\section*{How do I separate the number of defect sites from the occupation exponent in MgO breakdown data?}

\subsection*{Question}

I have spin-transfer cells with a 1.2 nm MgO barrier and a companion set with 0.9 nm. I describe breakdown by percolation. The barrier is divided into cubic sites of side $\ell$, which form $N$ independent columns of $n$ sites each. After a stress time $t$ each site is defective, independently of the others, with probability $(t/t_0)^a$. A cell breaks down as soon as one column is defective from end to end.

Each cell is a disc of diameter $D=40\pm0.5$ nm. I stressed four separate groups of 20000 fresh cells for a fixed time at one temperature, with 0.9 V on the thin barrier and 1.2 V on the thick one. Then I counted the broken cells. The counts are made up for this exercise and rounded to whole cells.

\begin{center}
\begin{tabular}{cccc}
group & MgO thickness (nm) & stress time (s) & broken cells \\
\hline
1 & 0.9 & 1 & 838 \\
2 & 0.9 & 20 & 15620 \\
3 & 1.2 & 10 & 468 \\
4 & 1.2 & 150 & 16840 \\
\end{tabular}
\end{center}

The Weibull slope gives me the product $an$. Can I get $a$, $n$ and $t_0$ separately, and with what errors?

\subsection*{Answer}

Yes. The Weibull lines of the two thicknesses, when extended, meet at a point whose height is $\ln N$. This gives the site size, and with it $n$ and $a$.

\textbf{The model as a straight line.} A column is defective throughout with probability $q=(t/t_0)^{an}$. The cell survives if none of its $N$ columns is, so the breakdown probability $F$ obeys
\begin{equation}
1-F=(1-q)^N ,\qquad -\ln(1-F)=-N\ln(1-q).
\end{equation}
For $q\ll1$ the right-hand side becomes $Nq$, and
\begin{equation}
F=1-\exp\left[-N\left(\frac{t}{t_0}\right)^{an}\right].
\end{equation}
Define the weibit $W=\ln[-\ln(1-F)]$. With $n=d/\ell$ for a barrier of thickness $d$, and $N=\pi D^2/(4\ell^2)$,
\begin{equation}
W=\ln N+\beta\,\ln\frac{t}{t_0},\qquad \beta=an=\frac{a\,d}{\ell}.
\end{equation}
The slope $\beta$ is proportional to $d$ if $a$ and $\ell$ are the same for both barriers. I also take $t_0$ to be the same. The premise behind this is that $a$ and $t_0$ depend on field and temperature but not separately on thickness. Your two voltages give the same field, 1 V/nm.

\textbf{Why one thickness is not enough.} A single Weibull line supplies a slope and an intercept, while $a$, $\ell$ and $t_0$ are three unknowns. Cells of another area do not help: at fixed $d$ they shift $W$ by the logarithm of the area ratio, which contains none of the unknowns. A second thickness does help. At $t=t_0$ the last term of $W$ vanishes for every $d$, so all the extended lines pass through the point $(\ln t_0,\ \ln N)$.

\textbf{From counts to weibits.} If $k$ of $M$ cells broke, the estimate of $F$ is $k/M$, with binomial variance $F(1-F)/M$. Since
\begin{equation}
\frac{dW}{dF}=\frac{1}{(1-F)\,[-\ln(1-F)]},
\end{equation}
the standard error of the weibit is, to first order in the count fluctuations,
\begin{equation}
\sigma_W=\frac{1}{-\ln(1-F)}\sqrt{\frac{F}{M(1-F)}} .
\end{equation}
The groups contain different cells, so the four errors are independent:

\begin{center}
\begin{tabular}{ccc}
group & $W$ & $\sigma_W$ \\
\hline
1 & $-3.151$ & 0.0345 \\
2 & $0.418$ & 0.0088 \\
3 & $-3.743$ & 0.0462 \\
4 & $0.613$ & 0.0088 \\
\end{tabular}
\end{center}

\textbf{First test: is the slope proportional to thickness?} Call the thicknesses $d_1<d_2$. The difference of the two weibits divided by the difference of $\ln t$ gives
\begin{equation}
\beta_1=1.191\pm0.012,\qquad
\beta_2=1.608\pm0.017.
\end{equation}
The model requires $r=\beta_1 d_2/d_1-\beta_2$ to vanish. The data give $r=-0.020\pm0.024$, which is less than one standard error from zero. The counts are therefore compatible with proportionality, and both barriers can be fitted together.

\textbf{The joint fit.} Let $x=\ln(t/1\,\mathrm{s})$, $x_0=\ln(t_0/1\,\mathrm{s})$ and $s=d/d_2$. Write $L=\ln N$ and let $b$ be the slope of the thick barrier. Then
\begin{equation}
W=L+b\,s\,x+c\,s,\qquad c=-b\,x_0 ,
\end{equation}
which is linear in $L$, $b$ and $c$. Put the rows $(1,\ s_ix_i,\ s_i)$ into a matrix $X$, the weibits into a column $w$ and the variances $\sigma_{W,i}^2$ on the diagonal of $C$. Weighted least squares gives the parameters $\theta=(L,b,c)$ and their covariance $V$:
\begin{equation}
\theta=V X^{T}C^{-1}w,\qquad V=\left(X^{T}C^{-1}X\right)^{-1}.
\end{equation}
The result for the height of the crossing point is
\begin{equation}
L=9.499\pm0.085.
\end{equation}
You can see where this error comes from. $L$ is a weighted sum of the four weibits, with weights from the first row of $VX^TC^{-1}$. Shifting each weibit up by its own $\sigma_W$ moves $L$ by $-0.044$, $0.046$, $-0.054$ and $-0.016$ for groups 1 to 4. The squares of these shifts add up to $\sigma_L^2$.

The stress time $t$ is varied in the plot of the weibit $W$, which shows your four groups and the joint fit for the 0.9 nm and 1.2 nm barriers, both at a field of 1 V/nm. Extended well beyond the measured times, the two lines meet at $t=t_0$, at the height $L=\ln N$.

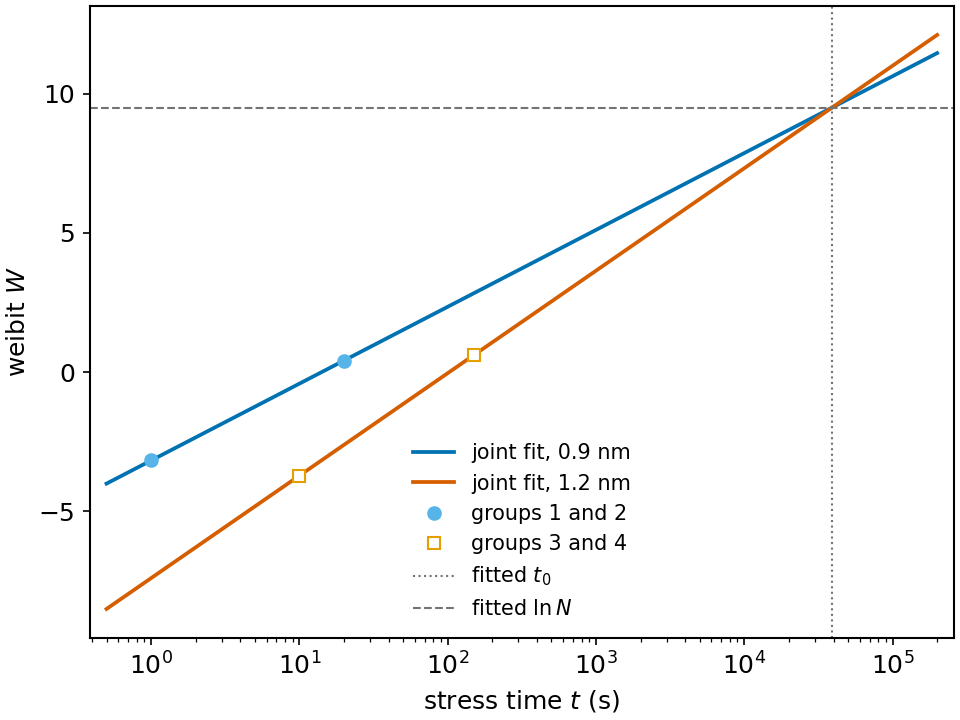

\textbf{The site size.} From $N=\pi D^2/(4\ell^2)$,
\begin{equation}
\ell=\frac{\sqrt{\pi}\,D}{2}\,e^{-L/2},\qquad
\left(\frac{\sigma_\ell}{\ell}\right)^2=\left(\frac{\sigma_D}{D}\right)^2+\frac{\sigma_L^2}{4}.
\end{equation}
An absolute error in $L$ thus becomes half as large a relative error in $\ell$. The numbers are $\ell=0.307\pm0.014$ nm, and $d_2/\ell=3.91\pm0.17$ sites across the thick barrier.

At this stage $a=b\ell/d_2$. The errors of $b$ and $L$ are correlated because they come from the same weibits, so the covariance must be kept:
\begin{equation}
\left(\frac{\sigma_a}{a}\right)^2=\frac{V_{bb}}{b^2}-\frac{V_{Lb}}{b}+\frac{V_{LL}}{4}+\left(\frac{\sigma_D}{D}\right)^2 .
\end{equation}
This gives $a=0.409\pm0.016$.

\textbf{Now use the fact that $n$ is an integer.} I treat the two thicknesses as exact. If $d_1/\ell$ and $d_2/\ell$ are both integers, so is their difference $m$, and
\begin{equation}
\ell=\frac{d_2-d_1}{m},\qquad
L_m=\ln\frac{\pi D^2}{4(d_2-d_1)^2}+2\ln m .
\end{equation}
The allowed values of $L$ are therefore discrete. For $m=1$ the value is $L_1=9.544$, and for $m=2$ it is $L_2=10.930$. The standard error of $L_m-L$ is $\sqrt{\sigma_L^2+(2\sigma_D/D)^2}=0.089$. The fitted $L$ lies 0.51 standard errors from $L_1$ and 16 from $L_2$. Larger $m$ lies farther away still, because $L_m$ rises with $m$. The data select $m=1$, hence
\begin{equation}
\ell=d_2-d_1=0.30\ \mathrm{nm},\qquad n_1=3,\qquad n_2=4 .
\end{equation}

\textbf{Final fit.} With $m$ settled, the cell diameter supplies a fifth datum, $L=L_1$ with standard error $2\sigma_D/D$. Add the row $(1,0,0)$ to $X$, $L_1$ to $w$ and $(2\sigma_D/D)^2$ to the diagonal of $C$, and use the same least-squares formula. This carries the diameter error into all parameters. With the new $b$, $c$ and $V$,
\begin{equation}
a=\frac{b}{4},\qquad \sigma_a=\frac{\sqrt{V_{bb}}}{4},\qquad x_0=-\frac{c}{b},
\end{equation}
\begin{equation}
\sigma_{x_0}^2=\frac{V_{cc}+2x_0V_{bc}+x_0^2V_{bb}}{b^2}.
\end{equation}
The last line follows from $\partial x_0/\partial c=-1/b$ and $\partial x_0/\partial b=-x_0/b$. To first order, $\sigma_{x_0}$ is the relative error of $t_0$. The inferred parameters are

\begin{center}
\begin{tabular}{lc}
quantity & value \\
\hline
sites per column, thin and thick barrier & 3 and 4 \\
occupation exponent $a$ & $0.4006\pm0.0016$ \\
time scale $t_0$ (ks) & $39.5\pm1.0$ \\
slope $\beta_1=3a$ & $1.202\pm0.005$ \\
slope $\beta_2=4a$ & $1.603\pm0.007$ \\
\end{tabular}
\end{center}

Fixing the integer has reduced the error of $a$ by a factor of 9.7. Each further site in a column would raise the Weibull slope by $a$.

\textbf{Checking the answer against your counts.} Put the fitted parameters into $F=1-(1-q)^N$, without the exponential approximation. The observed counts then differ from the predicted ones by $0.81$, $-0.42$, $-0.31$ and $0.20$ binomial standard deviations for groups 1 to 4.

The exponential form can be justified afterwards as well. For $0<q<1$ we have $q\le-\ln(1-q)\le q/(1-q)$, so replacing $-\ln(1-q)$ by $q$ changes the weibit by at most
\begin{equation}
-\ln(1-q)=\frac{-\ln(1-F)}{N}.
\end{equation}
In your data this bound is at most 1.5 percent of the smallest $\sigma_W$. The condition concerns the whole column: $q$ must be small. The occupation of a single site reaches 0.11 in group 4, so the inference takes the power law $(t/t_0)^a$ to hold up to that occupation. Its other premises are independent cubic sites, exact thicknesses, and common values of $a$, $\ell$ and $t_0$ for the two barriers.